Zirconium left in a developer cup: wall capacity from rinse data

Lecturer: A developer cup holds zirconium from a metal-oxide resist. Part is dissolved in the liquid that stays behind after a drain, and part is adsorbed on the walls. Each rinse adds a volume V = 20 cm³ of zirconium-free liquid, mixes until walls and liquid are in equilibrium, and drains the volume V again. The retained liquid also carries a tracer, which does not adsorb and is absent from the fresh liquid. The readings below, in µg/L of drained liquid, are made up for this exercise and rounded to three figures.

Rinse 1: zirconium 404, tracer 495
Rinse 2: zirconium 148, tracer 65.9
Rinse 3: zirconium 56.9, tracer 8.60
Rinse 4: zirconium 20.8
Rinse 5: zirconium 7.95

Each reading has an independent relative standard error σ = 2 %, rounding included. The volume V has a relative standard error u = 1 %. That error is the same fraction in every rinse and is independent of the readings. Find the retained volume v, the adsorption capacity of the walls, and the fraction of zirconium left after five rinses.

Student: The retained liquid carries the metal over, so the zirconium readings give me v directly. Why bother with a tracer?

Lecturer: Write the balance first. Let adsorption be linear and reversible: at concentration c, walls of area A hold the amount KAc. The product KA is then a volume, and it is the capacity we want. If m₀ is all the zirconium in the cup at the start, and mₖ what is left after rinse k, equilibrium in rinse k requires

mₖ₋₁ = (V + v + KA)cₖ.

Draining V leaves the retained liquid and the walls:

mₖ = (v + KA)cₖ.

With w = v + KA, the ratio is

mₖ/mₖ₋₁ = w/(V + w) = r, so mₙ = m₀rⁿ.

The drained concentration is cₖ = m₀rᵏ⁻¹/(V + w). Its logarithm falls on a straight line in k with slope ln r. That slope gives you w, not v.

Student: Then I'll rinse with a second volume and get a second equation. Two equations, two unknowns.

Lecturer: Try it. If rinse k uses Vₖ, then cₖ = mₖ₋₁/(Vₖ + w) and mₖ = wcₖ. Both contain v and KA through their sum alone, whatever volumes you choose. The tracer breaks the tie. For it K = 0, so its readings fall by the factor s = v/(V + v).

Student: Fine. For r I take the last reading over the first. The middle ones are dead weight.

Lecturer: Count the variance. To first order, an error δc shifts ln c by δc/c, so every logarithm has standard error σ. Your end points give ln r = (ln c₅ − ln c₁)/4, with variance 2σ²/16 = σ²/8. Least squares with equal weights gives

ln r = [2(ln c₅ − ln c₁) + (ln c₄ − ln c₂)]/10,

with variance (4 + 4 + 1 + 1)σ²/100 = σ²/10. So readings 2 and 4 do help. For the three tracer readings the middle weight is zero:

ln s = (ln d₃ − ln d₁)/2, with variance σ²/2,

where dₖ is the tracer reading.

Student: So r = 0.3746 and s = 0.1318. But why should I believe in a straight line?

Lecturer: Compare the logarithms with their fitted lines. All eight lie within one standard error σ, so these data give no reason to reject the model. Now invert the two factors:

w = Vr/(1 − r) = 11.98 cm³
v = Vs/(1 − s) = 3.04 cm³
KA = w − v = 8.94 cm³

The tracer line falls more steeply than the zirconium line when the readings and their fits are plotted on a logarithmic scale against the rinse number k, with V fixed at 20 cm³. The walls hold zirconium but no tracer, and that makes the zirconium line the shallower one. Beyond the third rinse the tracer line is an extrapolation.

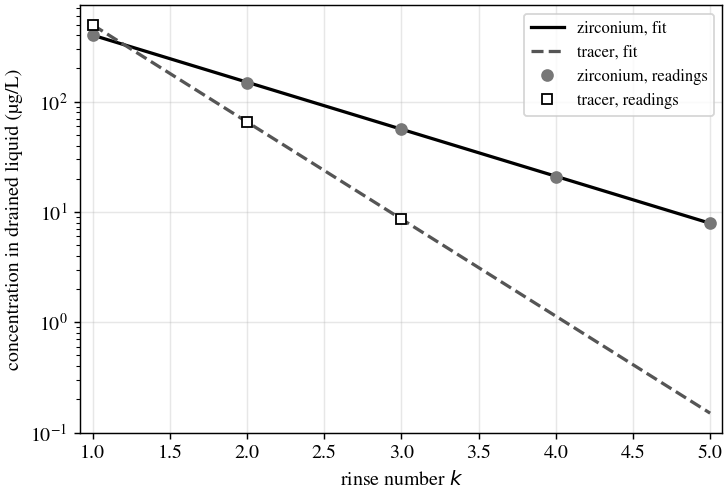

Student: The readings are good to 2 %, so KA is good to 2 % as well.

Lecturer: That has to be derived. Differentiate w at fixed V:

dw/d(ln r) = Vr/(1 − r)² = w(V + w)/V,

because 1/(1 − r) = (V + w)/V. The same form holds for v with s. The readings therefore contribute

σ_w = [w(V + w)/V]·σ/√10 = 0.121 cm³
σ_v = [v(V + v)/V]·σ/√2 = 0.049 cm³

Student: And the error in V cancels, since KA is a difference.

Lecturer: It does not. At fixed r and s, both w and v are proportional to V, and so is their difference. A fractional error in V becomes the same fractional error in KA, which adds u·KA = 0.089 cm³. The three sources are independent, so their squares add:

σ_KA² = σ_w² + σ_v² + (u·KA)².

Hence KA = 8.94 ± 0.16 cm³, a relative error of 1.8 %. For the retained volume the same reasoning gives the variance σ_v² + (uv)², so v = 3.04 ± 0.06 cm³.

Student: Then I should take more tracer readings. There are just three of them.

Lecturer: Look at the three terms. The largest is σ_w, from the zirconium readings. Even a tracer without any error would bring σ_KA down merely from 0.159 to 0.151 cm³.

Student: What about the residue? Surely it inherits the error of KA.

Lecturer: The fraction left after five rinses is r⁵, and r comes straight from the zirconium slope. Neither v nor V is needed:

r⁵ = 0.738 %, with relative error 5σ/√10 = 3.2 %.

Had you ignored adsorption and used s⁵, you would have underestimated the residue by a factor of 190.

Student: I can beat that. I split the same total volume into endless tiny rinses, and the cup ends up clean.

Lecturer: Cleaner, but not clean. Divide a fixed total V_t into n equal rinses, keeping v and K fixed and letting each rinse reach equilibrium. The fraction left is

fₙ = [w/(V_t/n + w)]ⁿ = (1 + x/n)⁻ⁿ, with x = V_t/w.

Treat n as continuous and set y = x/n. Then

d(−ln fₙ)/dn = ln(1 + y) − y/(1 + y) = ∫₀ʸ t/(1 + t)² dt > 0.

So finer splitting lowers the residue at every step. But n ln(1 + x/n) tends to x as n grows, and the residue tends to

f∞ = exp[−V_t/(v + KA)],

which is above zero for any finite V_t.

Student: Put in our cup, with V_t the total volume of our five rinses.

Lecturer: Since V/w = (1 − r)/r, we have ln f∞ = −5(1 − r)/r, which gives f∞ = 0.024 %. Dispense V_t with the same calibration, and the error in V drops out here too.

Student: Then the limit is known as well as r⁵ is.

Lecturer: Differentiate once more: d(ln f∞)/d(ln r) = 5/r, against 5 for ln r⁵. The relative error is larger by the factor 1/r and comes to 8.4 %. The data fix the residue of the rinses you made more tightly than the residue of the endless series you extrapolate to.